# Miscut sensitivity and the worst tilt for a channelled tail

## 1. Quantities and premises

I define the tail dose $D$ as the number of implanted ions per unit wafer area that come to rest beyond a fixed distance from their entry point, measured along the channel axis. I want the change in $D$ caused by a miscut, and the tilt at which that change is largest.

The tilt $\theta\ge 0$ is the angle between the mean beam direction and the surface normal. The miscut $\delta$ is the angle between the channel axis and the surface normal. The angle between the mean beam direction and the channel axis is $\psi$. Angles are in radians, but a formula built from ratios of angles holds in any angular unit. I write $\mathrm e$ for the base of natural logarithms.

My model has five premises.

1. **Small angles.** All angles are small compared with one radian, and I keep terms through second order in them, both in the geometry and in the transverse energy. I make no assumption about the ratio of one angle to another until I state it.
2. **One axial channel.** The ions are nonrelativistic and arrive with kinetic energy $E$. Inside the crystal they move in a continuum potential $U(\mathbf r)$ that depends on the position $\mathbf r$ transverse to the axis. This potential is periodic, with a cell of area $A$, and is zero at its minimum. An ion keeps its transverse momentum as it crosses the surface. The model contains no planar channel, no second axis and no amorphous surface layer.
3. **Uniform entry at fixed fluence.** The entry points are spread uniformly over the cell, independently of the ion's direction. The fluence $\Phi$, counted per unit wafer area, is the same at every tilt.
4. **Exponential survival.** An ion that enters with transverse energy $E_\perp$ reaches the tail with probability $P_0\exp(-E_\perp/E_d)$, where $0<P_0\le 1$ and $E_d>0$. The constants $P_0$ and $E_d$ represent dechannelling and stopping for the chosen ion, crystal, energy and tail boundary. They and $U$ are independent of tilt, miscut and accumulated fluence.
5. **Gaussian beam.** The direction of an individual ion differs from the mean direction by a small two-component angle $\boldsymbol\eta$. The two components are independent Gaussian variables with zero mean and standard deviation $\sigma$.

Premises 2 to 5 serve to establish the Gaussian law of Section 3. Everything after that section follows from this law and the geometry, so it holds for any tail dose with the same angular dependence.

## 2. The angle between beam and axis

I put the surface normal along $z$ and tilt the beam in the $xz$ plane. The unit vectors along the beam and along the channel axis are

$$
\mathbf b=(\sin\theta,\;0,\;\cos\theta),\qquad
\mathbf a=(-\sin\delta\cos\varphi,\;-\sin\delta\sin\varphi,\;\cos\delta).
$$

This defines the miscut azimuth $\varphi$: at $\varphi=0$ the axis leans away from the beam, so the miscut adds to the tilt. The scalar product of the two vectors is

$$
\cos\psi=\cos\theta\cos\delta-\sin\theta\sin\delta\cos\varphi .
$$

By premise 1 I expand both sides to second order, which gives $1-\psi^2/2=1-\theta^2/2-\delta^2/2-\theta\delta\cos\varphi$. Hence

$$
\psi^2=\theta^2+\delta^2+2\theta\delta\cos\varphi . \tag{1}
$$

This is the squared length of the two-component vector $\boldsymbol\psi=(\theta+\delta\cos\varphi,\;\delta\sin\varphi)$, so small tilts and miscuts add as vectors in a plane.

For a miscut in the tilt plane, $\varphi=0$ gives $\psi=\theta+\delta$ and $\varphi=\pi$ gives $\psi=|\theta-\delta|$. In Sections 4 to 7 I cover both cases by setting $\varphi=0$ and letting $\delta$ carry a sign, so that $\psi^2=(\theta+\delta)^2$. In Section 8 I return to a magnitude $\delta$ and a general azimuth.

## 3. The tail dose as a function of angle

I begin with a parallel beam. An ion of momentum $p$ at angle $\psi$ to the axis has transverse momentum $p\sin\psi$, and therefore transverse kinetic energy $E\sin^2\psi$. By premises 1 and 2, its transverse energy on entering at $\mathbf r$ is

$$
E_\perp=E\psi^2+U(\mathbf r).
$$

By premises 3 and 4, the tail dose is the fluence times the survival probability averaged over the cell:

$$
D_{\rm par}(\psi)=\frac{\Phi P_0}{A}\int_A \exp\!\left[-\frac{E\psi^2+U(\mathbf r)}{E_d}\right]d^2r .
$$

The exponential of the sum is a product, and the factor containing $\psi$ does not depend on $\mathbf r$. I take it outside the integral and obtain

$$
D_{\rm par}(\psi)=D_c\,\mathrm e^{-\psi^2/w_0^2},\qquad
w_0=\sqrt{\frac{E_d}{E}},\qquad
D_c=\frac{\Phi P_0}{A}\int_A \mathrm e^{-U/E_d}\,d^2r . \tag{2}
$$

The shape of the channel potential thus enters the prefactor $D_c$ and drops out of the angular dependence.

Next I include the divergence. By premise 5, an individual ion meets the axis at the angle $|\boldsymbol\psi+\boldsymbol\eta|$, and I must average (2) over $\boldsymbol\eta$. Both the distribution of $\boldsymbol\eta$ and the function (2) factor into an $x$ part and a $y$ part, so I can treat one component at a time. With the abbreviation $w^2=w_0^2+2\sigma^2$, completing the square gives

$$
\frac{\eta_x^2}{2\sigma^2}+\frac{(\psi_x+\eta_x)^2}{w_0^2}
=\frac{w^2}{2\sigma^2w_0^2}\left(\eta_x+\frac{2\sigma^2\psi_x}{w^2}\right)^2+\frac{\psi_x^2}{w^2}.
$$

The Gaussian integral over the shifted variable equals $\sqrt{2\pi}\,\sigma w_0/w$. After division by the normalisation $\sqrt{2\pi}\,\sigma$, I have

$$
\int_{-\infty}^{\infty}\frac{\mathrm e^{-\eta_x^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\,
\mathrm e^{-(\psi_x+\eta_x)^2/w_0^2}\,d\eta_x=\frac{w_0}{w}\,\mathrm e^{-\psi_x^2/w^2}.
$$

The $y$ component gives the same expression with $\psi_y$. The product of the two is

$$
D(\psi)=D_0\,\mathrm e^{-\psi^2/w^2},\qquad
w^2=\frac{E_d}{E}+2\sigma^2,\qquad
D_0=D_c\,\frac{w_0^2}{w^2}. \tag{3}
$$

Here $D_0$ is the aligned tail dose, and $w$ is the angle at which the tail dose has fallen to $D_0/\mathrm e$. Divergence keeps the Gaussian form, widens it and lowers its peak.

For the remaining steps I use the scaled quantities

$$
u=\frac{\theta}{w},\qquad \varepsilon=\frac{\delta}{w},\qquad g(u)=\mathrm e^{-u^2},
$$

and the derivatives

$$
g'=-2u\,g,\qquad g''=(4u^2-2)\,g,\qquad g'''=(12u-8u^3)\,g . \tag{4}
$$

## 4. The fractional change

I compare two wafers implanted at the same tilt, one without miscut and one with a miscut $\delta$ in the tilt plane. The fractional change $\rho$ is the difference of their tail doses divided by the tail dose of the wafer without miscut. From (3),

$$
\rho=\frac{D(\theta+\delta)}{D(\theta)}-1=\mathrm e^{-q}-1,\qquad
q=\frac{2\theta\delta+\delta^2}{w^2}=2u\varepsilon+\varepsilon^2 . \tag{5}
$$

I insert $q$ into $\mathrm e^{-q}-1=-q+q^2/2-\dots$ and collect powers of $\varepsilon$ at fixed $u$:

$$
\rho=-2u\varepsilon+(2u^2-1)\,\varepsilon^2+O(\varepsilon^3).
$$

The first-order result is therefore

$$
\boxed{\;\rho\simeq-\frac{2\theta\delta}{w^2}\;} \tag{6}
$$

The sign agrees with the convention of Section 2: a positive miscut takes the axis farther from the beam and removes dose from the tail.

To find the conditions for (6), I use Taylor's theorem in the form $|\mathrm e^{-q}-1+q|\le \tfrac12q^2\mathrm e^{|q|}$. Together with $q-2u\varepsilon=\varepsilon^2$, this gives

$$
|\rho+2u\varepsilon|\le\varepsilon^2+\tfrac12q^2\,\mathrm e^{|q|}.
$$

The first term on the right is small compared with $2u|\varepsilon|$ when $|\varepsilon|\ll 2u$. In that case $q\simeq2u\varepsilon$, and the second term is also small compared with $2u|\varepsilon|$ when $2u|\varepsilon|\ll1$. Sufficient conditions for (6) are thus

$$
|\delta|\ll2\theta\qquad\text{and}\qquad 2\theta|\delta|\ll w^2 .
$$

Outside this range I use (5). The fractional sensitivity $2\theta/w^2$ rises linearly with tilt and has no stationary point, so it does not single out a worst tilt.

## 5. The absolute change and the worst tilt

To count the ions gained or lost by the tail, I divide the change by the aligned tail dose $D_0$, which is the same at every tilt:

$$
\Delta=\frac{D(\theta+\delta)-D(\theta)}{D_0}=g(u+\varepsilon)-g(u)=\rho\,g(u). \tag{7}
$$

I call $\Delta$ the absolute change. Taylor's theorem gives $\Delta=g'(u)\,\varepsilon+\tfrac12g''(\xi)\,\varepsilon^2$ for some $\xi$ between $u$ and $u+\varepsilon$.

I can bound the remainder at all tilts at once. By (4), $g''$ is stationary at $u=0$, where it equals $-2$, and at $u^2=3/2$, where it equals $4\mathrm e^{-3/2}<2$. It tends to zero at large $|u|$. Hence $|g''|\le2$, and

$$
\left|\Delta+S(\theta)\,\delta\right|\le\frac{\delta^2}{w^2},\qquad
S(\theta)=-\frac{1}{D_0}\frac{dD}{d\theta}=\frac{2\theta}{w^2}\,\mathrm e^{-\theta^2/w^2}. \tag{8}
$$

The absolute sensitivity $S$ is the product of the rising fractional sensitivity $2\theta/w^2$ and the falling relative tail dose $\mathrm e^{-\theta^2/w^2}$. It vanishes at $\theta=0$ and tends to zero at large $\theta/w$. I define the worst tilt $\theta_*$ as the position of its maximum. Differentiating,

$$
\frac{dS}{d\theta}=\frac{2}{w^2}\left(1-\frac{2\theta^2}{w^2}\right)\mathrm e^{-\theta^2/w^2}.
$$

The bracket is positive for $\theta<w/\sqrt2$ and negative for $\theta>w/\sqrt2$. Its zero is therefore the global maximum of $S$ on $\theta\ge0$. Inserting it in (8) gives

$$
\boxed{\;\theta_*=\frac{w}{\sqrt2},\qquad
S_{\max}=\frac{\sqrt2\,\mathrm e^{-1/2}}{w}=\frac{\sqrt{2/\mathrm e}}{w}\;} \tag{9}
$$

The steepest slope of the tail dose is thus 0.858 $D_0/w$. At this tilt the tail dose itself is $\mathrm e^{-1/2}D_0$, or 0.607 $D_0$. Measured against that local dose, the same slope is a fractional sensitivity of $\sqrt2/w$.

The worst tilt is the inflection point of (3), so the term of order $\varepsilon^2$ in $\Delta$ vanishes there. With $u_*=1/\sqrt2$, equation (4) gives $g'(u_*)=-\sqrt{2/\mathrm e}$, $g''(u_*)=0$ and $g'''(u_*)=4\sqrt{2/\mathrm e}$. The Taylor series of (7) becomes

$$
\Delta(\theta_*)=-\sqrt{\frac{2}{\mathrm e}}\;\varepsilon\left(1-\frac23\,\varepsilon^2\right)+O(\varepsilon^4). \tag{10}
$$

Through third order, opposite miscuts therefore produce equal and opposite changes at the worst tilt.

To measure the breadth of the maximum, I solve $S=S_{\max}/2$, which reads $2u\,\mathrm e^{-u^2}=\tfrac12\sqrt{2/\mathrm e}$. Since $S$ is monotonic on each side of $\theta_*$, there is one root on each side. Numerically, the sensitivity exceeds half its peak value for tilts between 0.226 $w$ and 1.36 $w$.

## 6. Alignment with the nominal axis

At $\theta=0$ the beam points along the direction the axis would have without miscut. The reference dose is then $D_0$, so the fractional and absolute changes coincide:

$$
\Delta(0)=\rho(0)=\mathrm e^{-\delta^2/w^2}-1 .
$$

For $y\ge0$, Taylor's theorem gives $1-\mathrm e^{-y}=y-\tfrac12y^2\mathrm e^{-\xi}$ with $0\le\xi\le y$. Setting $y=\varepsilon^2$, I find

$$
\varepsilon^2-\tfrac12\varepsilon^4\le-\Delta(0)\le\varepsilon^2,
\qquad\text{so}\qquad
\boxed{\;\Delta(0)\simeq-\frac{\delta^2}{w^2}\;} \tag{11}
$$

for $|\delta|\ll w$. The error at alignment has no first-order term, and it is a loss for either sign of the miscut. Dividing (10) by (11), I obtain to leading order

$$
\left|\frac{\Delta(\theta_*)}{\Delta(0)}\right|\simeq\sqrt{\frac2{\mathrm e}}\;\frac{w}{|\delta|}.
$$

The advantage of alignment over the worst tilt therefore grows in inverse proportion to the miscut. Halving a small miscut halves the error at $\theta_*$ and quarters the error at $\theta=0$.

The passage from quadratic to linear behaviour can be read from $q$ in (5). Its two terms have equal magnitude at $\theta=|\delta|/2$. Below that tilt the quadratic term is the larger, and above it the linear term is.

## 7. The worst tilt for a finite miscut

Equation (9) maximises a derivative. A finite miscut samples the curve over an interval, so I now maximise the finite difference. For an interval with midpoint $v$ and half-length $h>0$ in the scaled angle, I define

$$
B(v,h)=g(v-h)-g(v+h)=2\,\mathrm e^{-v^2-h^2}\sinh(2vh). \tag{12}
$$

The second form follows by expanding the two squares and extracting their common factor. Its derivative is

$$
\frac{\partial B}{\partial v}=4\,\mathrm e^{-v^2-h^2}\cosh(2vh)\,\bigl[h-v\tanh(2vh)\bigr].
$$

For $v\ge0$, the function $v\tanh(2vh)$ rises monotonically from zero without bound. The bracket therefore changes sign once, from positive to negative, and $B$ has a single maximum at the root $v_h$ of

$$
v_h\tanh(2v_hh)=h . \tag{13}
$$

Because the hyperbolic tangent is less than one, $v_h>h$.

For small $h$, I insert $\tanh z=z-z^3/3+\dots$ and divide by $h$, obtaining $2v_h^2\left(1-\tfrac43v_h^2h^2\right)=1+O(h^4)$. The lowest order is $v_h^2=1/2$. Using this in the bracket gives $2v_h^2=1+\tfrac23h^2+O(h^4)$, and the square root is

$$
v_h=\frac{1}{\sqrt2}\left(1+\frac{h^2}{3}\right)+O(h^4). \tag{14}
$$

For the height of the maximum I expand the first form of (12), $B=-2h\,g'(v)-\tfrac13h^3g'''(v)+O(h^5)$. The shift $v_h-u_*$ is of order $h^2$. It changes $g'$ at order $h^4$, since $g''(u_*)=0$, and it changes $g'''$ at order $h^2$. Both effects enter $B$ at order $h^5$, so I may evaluate the derivatives at $u_*$:

$$
B(v_h,h)=2h\sqrt{\frac2{\mathrm e}}\left(1-\frac23h^2\right)+O(h^5). \tag{15}
$$

A miscut of known sign spans the interval between $u$ and $u+\varepsilon$. Its midpoint is $v=u+\varepsilon/2$ and its half-length is $h=|\varepsilon|/2$, so $|\Delta|=|B(v,h)|$. Since $B$ is odd in $v$, the maxima of $|B|$ lie at $\pm v_h$. The inequality $v_h>h$ shows that the positive one corresponds to a positive tilt and the negative one lies outside $\theta\ge0$. The worst tilt for this miscut is therefore $\theta_\delta=wv_h-\delta/2$, and (14) and (15) give

$$
\theta_\delta\simeq\frac{w}{\sqrt2}-\frac{\delta}{2}+\frac{\delta^2}{12\sqrt2\,w},\qquad
|\Delta|_{\max}\simeq\sqrt{\frac2{\mathrm e}}\;\frac{|\delta|}{w}\left(1-\frac{\delta^2}{6w^2}\right). \tag{16}
$$

To first order in $\delta$, the worst case places the nominal and the true angle symmetrically about the inflection point. As $\delta\to0$, equation (16) returns to (9).

## 8. General azimuth and miscut tolerances

I now take $\delta\ge0$ as a magnitude and restore $\varphi$. Inserting (1) into (3) gives

$$
\rho=\exp\!\left(-\frac{2\theta\delta\cos\varphi+\delta^2}{w^2}\right)-1 . \tag{17}
$$

The first-order term is (6) with $\delta$ replaced by its component $\delta\cos\varphi$ in the tilt plane. A miscut perpendicular to that plane gives $\rho=\mathrm e^{-\delta^2/w^2}-1$ at every tilt, which is of second order. At $\theta=0$ the azimuth drops out of (17), so (11) holds for a miscut in any direction.

If the azimuth is unknown, (1) confines $\psi$ to the range $|\theta-\delta|\le\psi\le\theta+\delta$. The tail dose decreases monotonically with $\psi$, so its full spread over all azimuths is $D_0\,B(u,\varepsilon)$. This spread vanishes at $\theta=0$. By (13) and (14) with $h=\varepsilon$, it is largest at

$$
\theta_{\rm sp}=wv_\varepsilon\simeq\frac{w}{\sqrt2}\left(1+\frac{\delta^2}{3w^2}\right). \tag{18}
$$

The same range of $\psi$ implies $|\psi-\theta|\le\delta$. The mean value theorem, with the greatest slope taken from (9), then bounds the change at every tilt and azimuth:

$$
\frac{|D(\psi)-D(\theta)|}{D_0}\le S_{\max}\,|\psi-\theta|\le\sqrt{\frac2{\mathrm e}}\;\frac{\delta}{w}. \tag{19}
$$

The coefficient cannot be lowered, because (10) approaches this bound as $\delta\to0$.

Suppose that I allow the tail dose to change by at most $\tau D_0$, with $0<\tau<1$. Equation (19) supplies a miscut limit $\delta_{\rm any}$ that is sufficient at any tilt. At alignment I solve $1-\mathrm e^{-\delta^2/w^2}=\tau$ for the limit $\delta_{\rm al}$. The two limits are

$$
\delta_{\rm any}=\sqrt{\frac{\mathrm e}{2}}\;w\,\tau,\qquad
\delta_{\rm al}=w\sqrt{-\ln(1-\tau)} . \tag{20}
$$

The first is proportional to $\tau$, whereas the second tends to $w\sqrt\tau$ for small $\tau$.

## 9. Numerical illustration: boron along Si ⟨001⟩

I take boron ions of 20 keV, a fluence of 1.0 × 10¹⁴ cm⁻², and a model crystal that stands for Si ⟨001⟩ with a miscut of 0.5°. I assume a survival scale $E_d$ of 40 eV, a beam divergence $\sigma$ of 0.3° per component, and an aligned tail fraction $D_0/\Phi$ of 0.2. These three values are assumed parameters, so the results below belong to the model and are not measured properties of silicon.

Equations (2) and (3) give a parallel-beam width $w_0$ of 2.56° and a total width $w$ of 2.60°. The aligned tail dose is 2.0 × 10¹³ cm⁻², and the scaled miscut $\varepsilon$ is 0.193. By (9), the worst tilt $\theta_*$ is 1.84°, where the slope is 33.0 % of the aligned tail dose per degree. The sensitivity exceeds half of this peak between 0.586° and 3.53°.

The table is for a miscut in the tilt plane that adds to the tilt. The absolute change comes from (7), the fractional change from (5), and its first-order form from (6).

| Tilt | $\theta$ (degrees) | $D(\theta)/D_0$ | $\Delta$ (%) | $\rho$ (%) | First-order $\rho$ (%) |
|---|---|---|---|---|---|
| $0$ | 0 | 1 | −3.64 | −3.64 | 0 |
| $w/\sqrt2$ | 1.84 | 0.607 | −16.1 | −26.6 | −27.2 |
| $w$ | 2.60 | 0.368 | −12.7 | −34.4 | −38.5 |
| $2w$ | 5.19 | 0.0183 | −1.01 | −55.4 | −77.0 |

The fractional loss grows from row to row, while the absolute loss is greatest in the second row. In the last row $2\theta\delta/w^2$ has reached 0.77, and the first-order form overstates the fractional loss by more than a third.

At $\theta_*$ the linear estimate $S_{\max}\delta$, which is also the bound (19), is 16.5 % of $D_0$. The full expression gives a loss of 16.1 %, and reversing the miscut gives a gain of 16.1 %. Solving (13) for the finite positive miscut puts the largest loss, 16.4 % of $D_0$, at a tilt $\theta_\delta$ of 1.59°. With the azimuth unknown, the spread is largest at a tilt $\theta_{\rm sp}$ of 1.86°, where it covers 32.2 % of $D_0$.

The magnitude $|\Delta|$ of the absolute change (7) is plotted against tilt for a miscut of 0.5° of either sign in the tilt plane, with $w$ fixed at 2.60°, together with the linear estimate $S(\theta)\,|\delta|$. The estimate peaks at $\theta_*$, and the two full curves reach nearly the same height about $|\delta|/2$ to either side of it, as (16) predicts. At alignment the estimate vanishes while both signs lose 3.64 % of $D_0$; for the reversed miscut this loss passes through zero at $\theta=|\delta|/2$ and becomes a gain.

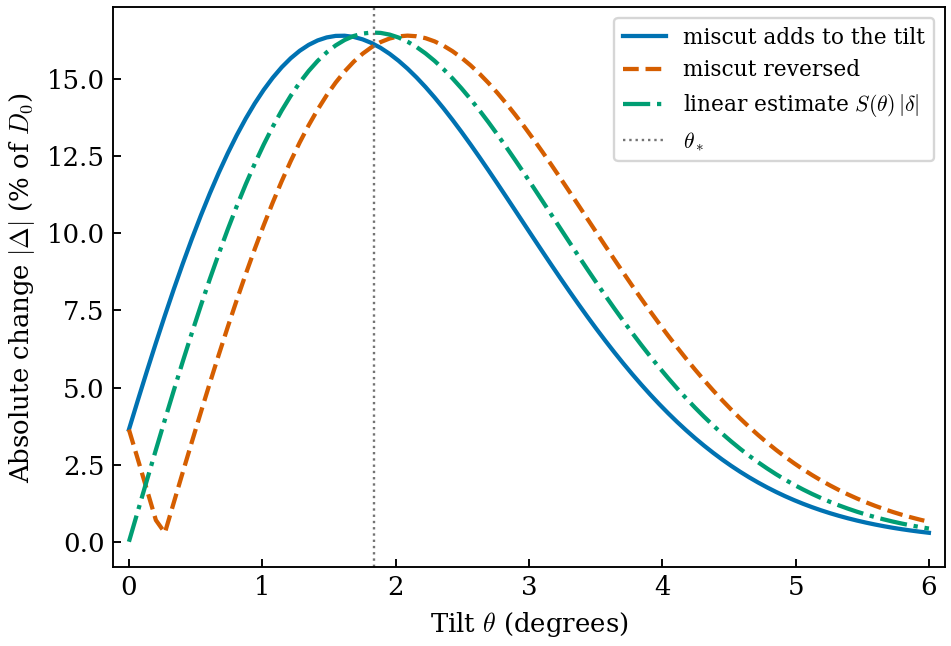

For an allowed change $\tau$ of 0.01, equation (20) permits a miscut of 0.260° at alignment, against 0.0303° if the limit is to hold at any tilt. The given miscut exceeds both limits. It removes 7.3 × 10¹¹ cm⁻² from the tail at alignment and 3.2 × 10¹² cm⁻² at $\theta_*$, so the loss at the worst tilt is 4.4 times the loss at alignment.